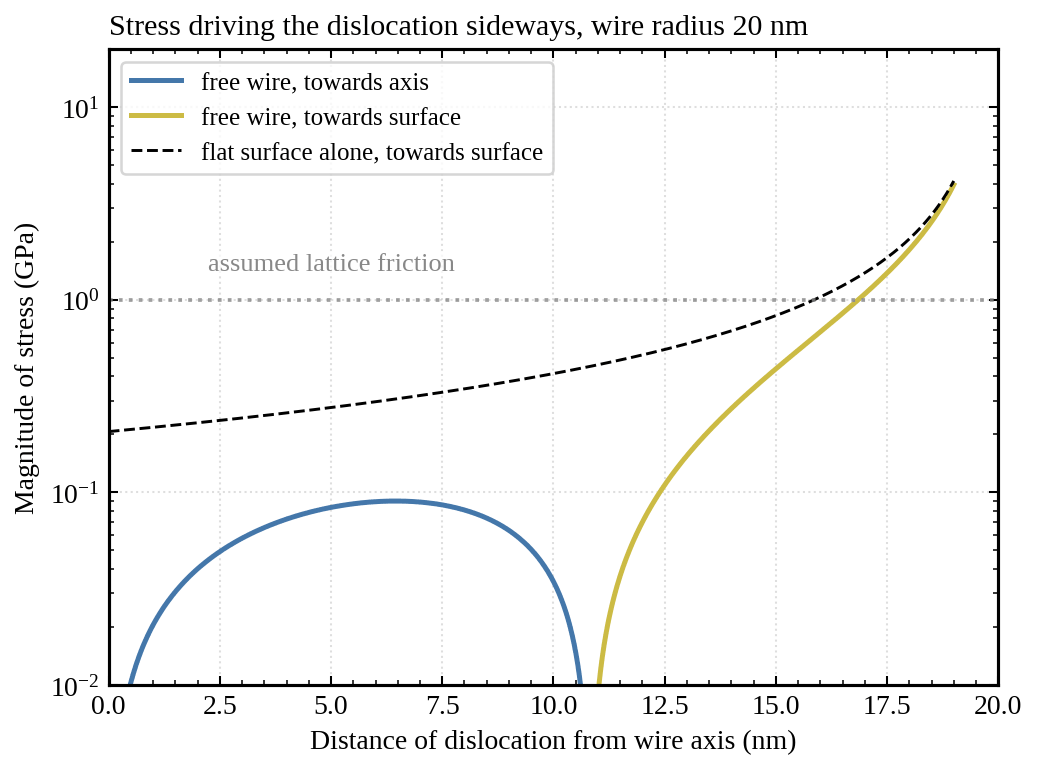

The graph shows the elastic stress pushing a straight screw dislocation sideways through a gallium nitride wire of radius 20 nm. The horizontal axis is the dislocation's distance from the wire axis, from 0 to 20 nm. The vertical axis is the magnitude of the stress, on a logarithmic scale from 0.01 to 20 GPa. The curves come from linear elasticity with rough material values, for a wire free to twist.

A solid blue arch on the left gives the stress towards the axis. It enters from the bottom edge near 0.5 nm, peaks at about 0.09 GPa near 6.5 nm, and drops out of the frame just before 11 nm. Immediately to the right, a solid yellow curve rises from the bottom edge. This is stress towards the surface, climbing to about 4 GPa at 19 nm, where the curves end. The narrow gap between blue and yellow marks a reversal of direction: the stress passes through zero there, which a logarithmic axis can't show.

A dashed black curve gives the attraction of a single flat surface. It starts at 0.2 GPa on the axis, stays above both solid curves, and nearly merges with the yellow one at the right. A dotted grey horizontal line at 1 GPa marks an assumed lattice friction, the resistance the crystal offers to dislocation motion.

**What it means**

Two elastic effects compete. The free surface attracts the dislocation, while the wire lowers its energy by twisting, a gain that is greatest when the dislocation is central. Twist wins in the inner part of the wire, the surface in the outer part.

Friction, however, sets the larger scale over most of the radius. The strongest centring stress is about eleven times smaller than the dotted line. Even a friction of 0.1 GPa, ten times lower than assumed, would still just exceed the top of the blue arch. Unless thermal activation helps, the centring effect is therefore too weak to bring an off-centre dislocation to the axis.

The outward stress is different. It overtakes the 1 GPa friction at about 17 nm, leaving a rim 3 nm wide in which the dislocation is driven out. Thin as it is, that rim holds $1-(17/20)^2\approx 28\%$ of the cross-section.

The dashed curve shows when the wire's shape and twist can be ignored. At 19 nm the flat-surface estimate is only about 5% too high. At 15 nm it is already nearly twice the true value, and inside the reversal point it has the wrong direction. The simple surface formula is thus good for the last nanometre or two, and misleading deeper in.